# Net acid in a surface layer that takes up airborne ammonia

I consider the top layer of a chemically amplified resist. Exposure creates acid in it, and ammonia from the air then adds base at random places. I want the mean and the variance of the acid count minus the base count in a small cell of the layer.

## Counts, conventions and the claim

My cell has area $s$ and thickness $h$. Let $N$ be the number of acid molecules that exposure creates in it, and let $M$ be the number of ammonia molecules that it takes up. Their means are

$$\langle N\rangle=A,\qquad \langle M\rangle=Q .$$

One ammonia molecule neutralizes one acid molecule. Each such reaction removes one acid and one free base, so it leaves the difference

$$D=N-M$$

unchanged. I let neither species cross the walls of the cell after it has been counted. Then $D$ is fixed by the two counts, whatever the order and speed of the reactions. I keep its sign: $D>0$ means surplus acid, and $D<0$ means surplus ammonia.

For independent Poisson counts the claim is

$$\langle D\rangle=A-Q,\qquad \operatorname{Var}D=A+Q,$$

and hence, for $A\neq Q$, the relative noise, defined as the standard deviation over the magnitude of the mean, is

$$\rho=\frac{\sqrt{A+Q}}{|A-Q|}.$$

The magnitude bars keep $\rho$ positive when ammonia outnumbers acid. At fixed $A>0$, the numerator tends to $\sqrt{2A}$ as $Q\to A$ while the denominator tends to zero, so $\rho$ diverges.

## First derivation: generating functions

**The ammonia count.** Suppose that $K$ ammonia molecules land on a large area $S$, independently of each other and with uniform probability. Each one falls on my cell with probability $p=s/S$. One molecule contributes the factor $1-p+pz$ to the generating function, so

$$\langle z^{M}\rangle=(1-p+pz)^K .$$

I now let $K$ and $S$ grow together with $Kp=Q$ fixed. This gives

$$\langle z^{M}\rangle=\lim_{K\to\infty}\left(1+\frac{Q(z-1)}{K}\right)^{K}=e^{Q(z-1)},$$

which is the generating function of a Poisson count with mean $Q$. Random placement at a fixed areal density thus supplies the Poisson premise for the base.

**The acid count.** I take $N$ to be Poisson with mean $A$. Summing its probabilities gives

$$\langle z^{N}\rangle=\sum_{n=0}^{\infty}e^{-A}\frac{A^n}{n!}z^n=e^{A(z-1)} .$$

**The difference.** Independence lets the average of the product factor. Ammonia enters with the opposite sign, so its generating function is taken at $1/z$. For $z\neq0$,

$$G(z)=\langle z^{N-M}\rangle=\langle z^N\rangle\langle z^{-M}\rangle
=\exp\!\left[A(z-1)+Q\left(\frac1z-1\right)\right].$$

I set $z=e^\theta$ and take the logarithm. The cumulant generating function is

$$C(\theta)=A(e^\theta-1)+Q(e^{-\theta}-1).$$

Each derivative leaves the acid term's sign alone and reverses the ammonia term's sign. The cumulant of order $\ell$ is therefore

$$C^{(\ell)}(0)=A+(-1)^\ell Q .$$

For $\ell=1$ this is the mean $A-Q$. For $\ell=2$ it is the variance $A+Q$. Neutralization subtracts the means, while the variances add because squaring a fluctuation removes its sign. This completes the first derivation of the claim.

**The full distribution.** The same function $G$ also gives the probability of every value of $D$. For $k\ge0$ I collect all pairs $N=k+m$, $M=m$:

$$P(D=k)=e^{-(A+Q)}\sum_{m=0}^{\infty}\frac{A^{k+m}Q^m}{(k+m)!\,m!}.$$

The series of the modified Bessel function is

$$I_k(x)=\sum_{m=0}^{\infty}\frac{(x/2)^{k+2m}}{m!\,(k+m)!}.$$

With $x=2\sqrt{AQ}$ and both means positive, I can pull out a factor $(A/Q)^{k/2}$ and find

$$P(D=k)=e^{-(A+Q)}\left(\frac AQ\right)^{k/2}I_{|k|}(2\sqrt{AQ}).$$

For negative $k$ I exchange the roles of acid and ammonia, which gives the same expression. This is the Skellam distribution.

## Second derivation: a balance of random steps

Now I start again, without Poisson probabilities or generating functions. I follow the signed count $n(t)$ from the start of exposure, where $n=0$, to a final time $\tau$. The creation of an acid molecule raises $n$ by one. The uptake of an ammonia molecule lowers it by one. A neutralization reaction leaves it unchanged.

In a short time $dt$ an acid appears with probability $g(t)\,dt$ and an ammonia molecule enters with probability $r(t)\,dt$. Both rates are prescribed functions of time and do not depend on earlier events. The probability of two steps in $dt$ is of higher order than $dt$. The probability $P_n(t)$ then obeys

$$\frac{dP_n}{dt}=g\,(P_{n-1}-P_n)+r\,(P_{n+1}-P_n).$$

The gain terms bring in states one step below and one step above $n$. The loss terms remove probability from $n$ at the total rate $g+r$.

**A rule for averages.** I multiply by a function $f(n)$, sum over all integers and shift the index in the gain terms. I assume that the moments are finite and that differentiation and summation may be exchanged. The result is

$$\frac{d\langle f\rangle}{dt}=g\,\langle f(n+1)-f(n)\rangle+r\,\langle f(n-1)-f(n)\rangle .$$

**The mean.** For $f=n$ the two brackets are $+1$ and $-1$. With $\mu=\langle n\rangle$,

$$\frac{d\mu}{dt}=g-r .$$

**The variance.** For $f=n^2$ the brackets are $\langle2n+1\rangle$ and $\langle-2n+1\rangle$, so

$$\frac{d\langle n^2\rangle}{dt}=g(2\mu+1)+r(1-2\mu).$$

The variance is $V=\langle n^2\rangle-\mu^2$. Its derivative needs the further term $-2\mu\,d\mu/dt$:

$$\frac{dV}{dt}=g(2\mu+1)+r(1-2\mu)-2\mu(g-r)=g+r .$$

All terms with $\mu$ cancel. A step up and a step down each contribute their own rate to the variance, with the same sign.

**Integration.** Since $n(0)=0$, both $\mu$ and $V$ start from zero. The mean numbers of acid and ammonia events are

$$A=\int_0^\tau g\,dt,\qquad Q=\int_0^\tau r\,dt .$$

Integrating the two rate equations gives

$$\mu(\tau)=A-Q,\qquad V(\tau)=A+Q,$$

and $\rho=\sqrt{V}/|\mu|$ is the relative noise claimed above. The integrals alone enter. A brief strong dose of ammonia and a long weak one give the same two moments if they deliver the same $Q$.

## What each route assumes

**Shared premises.** Both routes use one-to-one neutralization and closed cell walls. These make the signed count insensitive to the reactions. Neither route needs the reactions to be finished, because $D$ counts acid minus free base at any stage.

**The first route** assumes statements about the final counts: $N$ and $M$ are each Poisson, and they are independent. It does not ask when the molecules arrived. In return it gives every cumulant and the full distribution. The two moments alone need less, since

$$\operatorname{Var}D=\operatorname{Var}N+\operatorname{Var}M-2\operatorname{Cov}(N,M).$$

It is enough that each count has a variance equal to its mean and that the counts are uncorrelated.

I can also see what a finite supply does. Let the cell hold a fixed number of acid generators, each converted independently with probability $w$. The acid count is then binomial, with variance $A(1-w)$ in place of $A$. With Poisson ammonia,

$$\operatorname{Var}D=A(1-w)+Q .$$

The result $A+Q$ therefore belongs to the limit $w\to0$ at fixed $A$.

**The second route** assumes statements about the history: single steps, prescribed rates, finite moments and an empty start. It does not presuppose a distribution of the final counts. Its premises do imply the one found by the first route. To see this I take $f=z^n$ in the rule for averages:

$$\frac{\partial G}{\partial t}=\left[g(z-1)+r\left(\frac1z-1\right)\right]G,\qquad G(z,0)=1 .$$

The solution at $\tau$ is the $G(z)$ of the first derivation. The converse does not hold. A Poisson number of acids created at one instant satisfies the first set of premises but violates the single-step premise of the second.

The history makes two failures of the premises easy to follow.

*Acids created in groups.* Let each exposure event create $b$ acids at once, at event rate $\gamma(t)$. The step in $n$ is now $b$, and the same algebra gives

$$\frac{d\mu}{dt}=b\gamma-r,\qquad \frac{dV}{dt}=b^2\gamma+r .$$

The mean acid count is $A=b\int\gamma\,dt$. Hence $V=bA+Q$: grouping multiplies the acid part of the variance by $b$ and leaves the ammonia part alone.

*Uptake driven by the acid.* Let exposure end with $\mu=V=A$, and let ammonia then enter at a rate $r(n)$ that depends on the acid present. The rule for averages gives

$$\frac{d\mu}{dt}=-\langle r\rangle,\qquad \frac{dV}{dt}=\langle r\rangle-2\operatorname{Cov}(n,r).$$

For $r=\kappa n$, with $\kappa>0$ and $t$ now counted from the end of exposure, ammonia enters in proportion to the remaining acid and stops at $n=0$. The equations become

$$\frac{d\mu}{dt}=-\kappa\mu,\qquad \frac{dV}{dt}=\kappa\mu-2\kappa V,$$

and their solution is $\mu=V=Ae^{-\kappa t}$. The mean uptake is $Q=A-\mu$, so the variance is $A-Q$ instead of $A+Q$. Cells rich in acid attract more ammonia, and this correlation removes noise. The sum $A+Q$ thus rests on ammonia that lands without regard to the acid below it.

## Numbers for a model layer

I take a square cell of side 10 nm in a layer 5 nm thick. The acid density is an assumed 0.05 per nm³. Ammonia enters at an assumed constant flux $j$ of 5 × 10⁻⁴ molecules per nm² and second, and it stays in the layer. The results below belong to this model. With acid density $c$ and delay $t$ between exposure and the count,

$$A=csh,\qquad Q=jst .$$

The cell has a mean of 25 acids. Before any uptake its relative noise is $1/\sqrt A$, or 0.200.

After a delay of 300 s the mean ammonia count is 15. The signed difference has mean 10 and standard deviation 6.32, so $\rho$ is 0.632. This is 3.16 times the value without ammonia.

I can split this increase into two parts. If the ammonia count were the same in every cell, the standard deviation would remain $\sqrt A$, and the relative noise would be $\sqrt A/|A-Q|$, or 0.500. The random placement of the ammonia supplies the remaining factor $\sqrt{1+Q/A}$, which is 1.26 here.

The Skellam distribution also tells me how often a cell has no surplus acid. Summing over $k\le0$ gives

$$P(D\le0)=e^{-(A+Q)}\sum_{k=0}^{\infty}\left(\frac QA\right)^{k/2}I_k(2\sqrt{AQ}),$$

which is 6.51 percent of the cells at this delay.

Other delays give the following values.

| Delay (s) | $Q$ | $A-Q$ | $\sqrt{A+Q}$ | $\rho$ |
|---|---|---|---|---|
| 100 | 5 | 20 | 5.48 | 0.274 |
| 200 | 10 | 15 | 5.92 | 0.394 |
| 400 | 20 | 5 | 6.71 | 1.34 |
| 450 | 22.5 | 2.50 | 6.89 | 2.76 |
| 600 | 30 | −5 | 7.42 | 1.48 |

The means balance at $t=ch/j$, or 500 s. The last row lies beyond this point: the mean is negative, and $\rho$ is falling again as the surplus of ammonia grows.

On the acid side of balance the relative noise climbs ever more steeply with delay, and the random placement of the ammonia lifts it further and further above the curve for equal ammonia counts. Both curves start at the level without ammonia and are drawn up to a delay of 400 s. The cell side of 10 nm, the thickness of 5 nm, the acid density of 0.05 per nm³ and the flux of 5 × 10⁻⁴ molecules per nm² and second are held fixed.

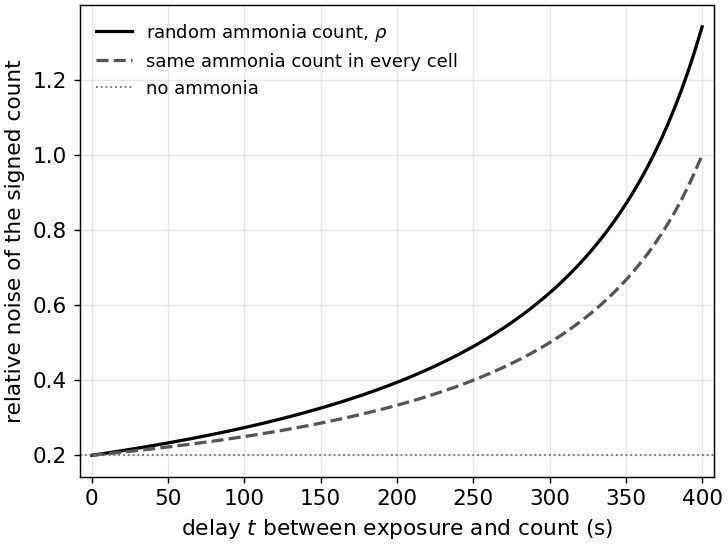

**A limit on the delay.** Suppose I allow a relative noise $\varepsilon$ and stay on the acid side. With $x=1-Q/A$, the condition $\rho=\varepsilon$ reads

$$\varepsilon^2A\,x^2+x-2=0,$$

whose positive root is

$$x=\frac{-1+\sqrt{1+8\varepsilon^2A}}{2\varepsilon^2A}.$$

The condition $x\le1$ requires $\varepsilon\ge1/\sqrt A$, the noise already present without ammonia. The allowed delay is $t=(1-x)\,ch/j$. For $\varepsilon$ equal to 0.5, it is 254 s.

**A larger cell.** Both means grow in proportion to $s$, so at a fixed delay $\rho\propto1/\sqrt s$. The cell side that reaches a noise $\varepsilon$ is

$$L=\frac{\sqrt{ch+jt}}{\varepsilon\,|ch-jt|}.$$

At a delay of 300 s and the same $\varepsilon$, this gives 12.6 nm.

## What diverges at balance, and what does not

The divergence belongs to the signed difference. If neutralization runs to completion, the acid that remains is

$$R=\max(D,0),$$

which cannot be negative. I work out its noise at exact balance, $A=Q=m$. There

$$P(D=k)=e^{-2m}I_{|k|}(2m).$$

The recurrence $kI_k(x)=\tfrac x2\,[I_{k-1}(x)-I_{k+1}(x)]$ turns the mean into a telescoping sum:

$$\langle R\rangle=e^{-2m}\sum_{k=1}^{\infty}kI_k(2m)
=m\,e^{-2m}\,[I_0(2m)+I_1(2m)].$$

The distribution of $D$ is symmetric, with mean zero and variance $2m$. Half of its second moment comes from positive values, so $\langle R^2\rangle=m$. The relative noise of the remaining acid is

$$\rho_R=\sqrt{\frac{m}{\langle R\rangle^2}-1}.$$

This is finite for every $m>0$. For my model cell at balance, the mean remaining acid count is 2.81 and $\rho_R$ is 1.47.

For large $m$ I use $I_\nu(x)\to e^x/\sqrt{2\pi x}$, which gives $\langle R\rangle\to\sqrt{m/\pi}$ and

$$\rho_R\to\sqrt{\pi-1}.$$

At balance a larger cell therefore does not average this noise away: the mean remaining acid and its standard deviation both grow as $\sqrt m$. The signed count has zero mean there, so its relative noise has no finite value, while the remaining acid keeps a positive mean that comes from the fluctuations themselves.